PIEZOELECTRIC SCATTERING IN A D3h MONOLAYER: WHICH PERMITTIVITY SETS THE COUPLING?

A sound wave in a piezoelectric monolayer carries bound charge, and the potential of that charge scatters electrons. At long wavelength the strength of this scattering can be expressed by one energy, the effective deformation potential Ξ. Section 2 makes a wrong attempt at Ξ; the later sections expose the fault, mend it and find its size. At each "Predict", write down your answer before reading on.

1. Premises

Units are SI, e > 0 is the elementary charge, ε denotes an absolute permittivity and κ = ε/ε₀ a relative one. The layer is centred on the plane z = 0, with x along an in-plane twofold axis (an armchair direction). Above and below it lie isotropic, insulating, non-piezoelectric half-spaces of permittivities ε₁ and ε₂, with mean ε_s = (ε₁ + ε₂)/2. The bulk crystal has permittivity ε∥ along its layers and ε⊥ across them. Fields are electrostatic.

An in-plane displacement u gives the strain S_ij = (∂u_i/∂x_j + ∂u_j/∂x_i)/2. In D3h symmetry the resulting dipole moment per area is fixed by one coefficient e₁₁, in C/m:

P_x = e₁₁(S_xx − S_yy),   P_y = −2e₁₁S_xy.   (1)

The longitudinal (L) and transverse (T) phonons have ω = vq with the same speed v, and ρ is the mass per area. Electrons move in the plane z = 0 in an isotropic parabolic valley of mass m. They keep their spin and valley, and their Bloch overlap is taken as 1. No coupling other than the piezoelectric one is counted. Rates follow from the golden rule with elastic collisions and classical phonon occupation, N ≈ N + 1 ≈ k_BT/(ħω). Free-carrier screening is left out until Section 6.

A wave of displacement amplitude u₀ has strain amplitude s = qu₀. A constant deformation potential Ξ means a potential energy of magnitude Ξs on one branch. In a sheet of area A, quantisation gives u₀² = ħ/(2ρAω), so absorption and emission together have the squared matrix element

Ξ²q² × ħ/(2ρAω) × 2k_BT/(ħω) = Ξ²k_BT/(ρAv²).

Multiplying by 2π/ħ and by the density of final states, Am/(2πħ²), gives the reference rate

Γ = mΞ²k_BT/(ħ³ρv²).   (2)

The example is a model of monolayer MoSe₂ at T = 20 K. The compiled lattice constants of bulk 2H MoSe₂ at 300 K, a = 3.289 Å and c = 12.927 Å (listed by arXiv:1605.07067), are taken over unchanged. With two layers per bulk cell, the thickness is d = c/2 = 0.646 nm. One formula unit per area √3a²/2, with masses of 95.95 amu for Mo and 78.97 amu for Se, gives ρ = 4.50 × 10⁻⁶ kg/m².

The other parameters are assumed: e₁₁ = 2 × 10⁻¹⁰ C/m, m = 0.5 times the free-electron mass, v = 4000 m/s, κ∥ = 15, κ⊥ = 7, and a substrate with κ₂ = 4. Vacuum lies above, so κ_s = 2.5. All couplings, rates and errors below belong to this model and are not properties of the material.

2. The wrong attempt

One line of this section is faulty, and the lines after it inherit the fault.

Take u = u₀p exp(iq·r), with the wave vector at angle θ to the x axis. The unit polarisation vector is p = (cos θ, sin θ) for L and p = (−sin θ, cos θ) for T. The common exponential is dropped from here on.

Predict: how does the bound charge σ = −∇·P depend on θ?

Each derivative brings down i times a component of the wave vector, so (1) gives

P_L = i s e₁₁(cos 2θ, −sin 2θ),   P_T = −i s e₁₁(sin 2θ, cos 2θ).

The divergence adds one more factor, and the addition theorems give

σ_L = e₁₁qs cos 3θ,   σ_T = −e₁₁qs sin 3θ.   (3)

In a uniform isotropic medium ε, a charge wave on a sheet has the potential φ exp(−q|z|), and Gauss's law reads 2εqφ = σ. The attempt now argues that the field leaves the sheet along z and that the sheet is made of the crystal, so that ε should be the bulk out-of-plane value:

φ = σ/(2ε⊥q).   (4)

Predict: which power of q remains in the electron's energy U = −eφ at fixed strain amplitude?

None remains, because the q of (3) cancels the 1/q of (4):

U_L = −Ξ_w s cos 3θ,   U_T = Ξ_w s sin 3θ,   Ξ_w = e e₁₁/(2ε⊥).   (5, wrong)

The squares of the two angular factors add to 1, so (2) applies:

Γ_w = mΞ_w²k_BT/(ħ³ρv²).   (6, wrong)

The wrong answer for the model is Ξ_w = 1.61 eV and Γ_w = 9.95 × 10¹⁰ s⁻¹.

3. The symptom

Equation (5) has the dimension of an energy and the threefold symmetry of the layer, so neither check reveals anything.

Predict: according to (5), what happens to the coupling when the substrate is taken away?

Nothing happens, since neither ε₁ nor ε₂ appears. That is the symptom, for the attempt's own field lies largely outside the crystal. Its energy density falls as exp(−2q|z|), so the share within |z| < d/2 is

f = 1 − exp(−qd),

which tends to zero as q → 0. An electron of energy k_BT has wave number k = √(2mk_BT)/ħ = 0.150 nm⁻¹, and a right-angle deflection takes q₀ = √2 k = 0.213 nm⁻¹. The field then decays over 1/q₀ = 4.70 nm, and f is 13 percent. The attempt has assigned the crystal's permittivity to space filled by vacuum and substrate.

Gauss's law turns this into a contradiction. As qd → 0 the layer becomes a sheet at one potential φ. The displacement flux per area into the two half-spaces is (ε₁ + ε₂)qφ. The sideways flux within the layer contributes ε∥q²dφ, whose ratio to the first term vanishes with qd. Inserting (4) gives

outgoing flux = (ε_s/ε⊥)σ.

The flux must equal σ. In the model it accounts for 36 percent of the charge.

4. The faulty line

Predict: which of the lines (3) to (6) is the first to fail?

It is (4). Line (3) follows from (1) by differentiation and contains no permittivity, while (5) and (6) follow correctly from (4).

The flux does cross the crystal along z, but over a distance of just d/2 on each side. The potential drop on that stretch is of order σd/ε⊥ and stays finite as q → 0 at fixed σ. The drop outside accumulates over a distance 1/q and grows without bound. The surroundings therefore set the potential at long wavelength.

5. The mended derivation

To see what becomes of ε⊥, keep it in the problem. Treat the layer as a uniform dielectric slab of thickness d, with permittivities ε∥ and ε⊥ and with the charge (3) on its midplane. Outside, the potential decays as exp(−q|z|). Inside, away from the midplane, it obeys

ε⊥ d²φ/dz² = ε∥q²φ.

Define η = √(ε∥/ε⊥) and g = √(ε∥ε⊥), so that ε⊥η = g. At the upper face the potential has some value φ₁, and continuity of the normal displacement requires −ε⊥ dφ/dz = ε₁qφ₁. The solution for 0 < z < d/2 is

φ(z) = φ₁[cosh ηq(d/2 − z) + (ε₁/g) sinh ηq(d/2 − z)].

With t = tanh(ηqd/2), the flux leaving the midplane upwards is

−ε⊥ dφ/dz at z = 0⁺ equals qφ(0) g(ε₁ + gt)/(g + ε₁t).

The lower half gives the same expression with ε₂. The two fluxes add to σ, so

φ(0) = σ/[2ε(q)q],

ε(q) = (g/2)[(ε₁ + gt)/(g + ε₁t) + (ε₂ + gt)/(g + ε₂t)].   (7)

Predict: does ε(q) tend to ε⊥ for long waves, for short waves, or for neither?

For short waves t → 1 and ε(q) → g, which differs from ε⊥ unless the crystal is isotropic. For long waves t ≈ ηqd/2, and

ε(q) = ε_s + (qd/2)[ε∥ − (ε₁² + ε₂²)/(2ε⊥)] + O(q²d²).   (8)

Both permittivities of the crystal drop out as q → 0. In that limit the faulty line is replaced by φ = σ/(2ε_s q), and the couplings become

U_L = −Ξ s cos 3θ,   U_T = Ξ s sin 3θ,

Ξ = e e₁₁/(2ε_s) = e e₁₁/(ε₁ + ε₂).   (9)

The sign of each coupling reverses with the choice of p and does not enter the rate. The outgoing flux is now 2ε_s qφ = σ, as Gauss's law demands.

Predict: each branch has directions in which it does not couple. Does the summed scattering have such directions?

It does not. The branches are distinct final states, so their transition rates add. With equal speeds they have the same frequency, zero-point amplitude and occupation at each wave vector, and the sum contains

|U_L|² + |U_T|² = Ξ²s²(cos² 3θ + sin² 3θ) = Ξ²s².

The summed rate is isotropic and equals the rate (2) of one branch with the constant deformation potential Ξ = e e₁₁/(2ε_s).

With unequal speeds v_L and v_T, the transition rate at a given wave vector would instead contain

cos² 3θ/v_L² + sin² 3θ/v_T² = ½(1/v_L² + 1/v_T²) + ½(1/v_L² − 1/v_T²) cos 6θ.

Equal speeds are the condition that removes the last term.

6. The size of the error

Predict: is the wrong rate too high or too low?

In the unscreened long-wavelength limit, (5) and (9) give

Ξ/Ξ_w = ε⊥/ε_s,   Γ/Γ_w = (ε⊥/ε_s)².   (10)

These ratios do not depend on e₁₁, m, v, ρ or T. For the model on its substrate, Ξ = 4.52 eV in place of 1.61 eV. The attempt makes the coupling too small by a factor of 2.80 and the rate too small by a factor of 7.84.

The direction of the error depends on the surroundings. For a layer suspended in vacuum, Γ/Γ_w = 49. With the substrate kept and a thick cover of assumed κ₁ = 20 added, Γ/Γ_w = 0.34, and the wrong rate is too high.

Which permittivity sets the coupling at a given wave number? The plot shows ε(q)/ε₀ from (7) for these three surroundings, with κ∥ = 15, κ⊥ = 7 and d = 0.646 nm held fixed. Each curve runs from the mean κ_s of its surroundings for long waves to the common value g/ε₀ = 10.2 for short waves, and none levels off at the attempt's κ⊥: at the thermal transfer q₀ the two curves without a cover lie below it, and the one with a cover lies above.

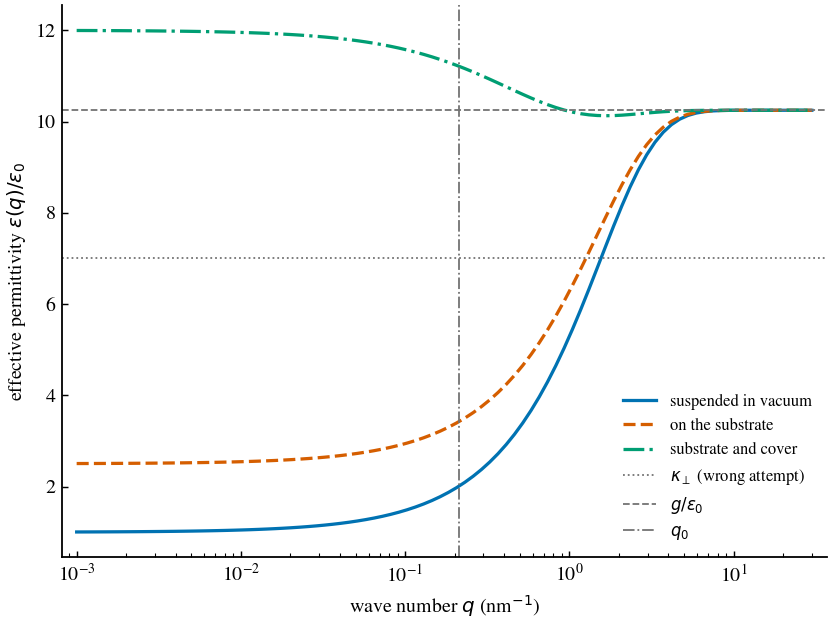

A thermal electron exchanges finite wave vectors, and the layer contains free carriers. Take a density n = 10⁹ cm⁻² and model its response as static, local and of Boltzmann form, n exp(eφ/k_BT). To first order in φ the induced charge is −e²nφ/(k_BT). Adding it to σ in (7) replaces ε(q) by

ε_tot(q) = ε(q) + ε_s q_s/q,   q_s = e²n/(2ε_s k_BT).   (11)

The constant Ξ of (9) thus rests on two conditions: q ≫ q_s, and qd small enough for ε(q) to be replaced by ε_s. Here q_s = 0.0210 nm⁻¹ and q_s/q₀ = 0.099, so screening is weak at q₀. For the thickness, (7) gives ε(q₀)/ε₀ = 3.42, against the limiting value 2.5.

Predict: do these two effects widen or narrow the gap between the wrong and the mended rate?

Since ε_tot does not depend on θ, the branch sum stays isotropic, but its strength now varies with q. A deflection through the angle β takes q = 2k sin(β/2) and removes the fraction 1 − cos β of the forward momentum. The momentum relaxation rate is therefore

Γ_m = (Γ/π) ∫₀^π (1 − cos β)[ε_s/ε_tot(q)]² dβ,   (12)

with Γ from (2) and (9). For ε_tot = ε_s it reduces to Γ. The attempt's counterpart follows by putting ε⊥ in place of ε(q) in (11). For an electron of energy k_BT at 20 K the results are:

Long-wavelength limit, no screening:
wrong 9.95 × 10¹⁰ s⁻¹, mended 7.80 × 10¹¹ s⁻¹, ratio 7.84.

Finite thickness, no screening:
wrong 9.95 × 10¹⁰ s⁻¹, mended 3.81 × 10¹¹ s⁻¹, ratio 3.83.

Finite thickness, weak screening:
wrong 9.35 × 10¹⁰ s⁻¹, mended 3.35 × 10¹¹ s⁻¹, ratio 3.59.

Both effects narrow the gap, and the thickness does more of the narrowing. The slab's polarisation raises ε(q) above ε_s, but even at the largest transfer, q = 2k, ε(q)/ε₀ is 3.79, still below κ⊥ = 7. In the weakly screened model at 20 K, the slip makes the momentum relaxation rate of a thermal electron too small by a factor of 3.6: it gives a relaxation time of 10.7 ps where the mended calculation gives 2.98 ps.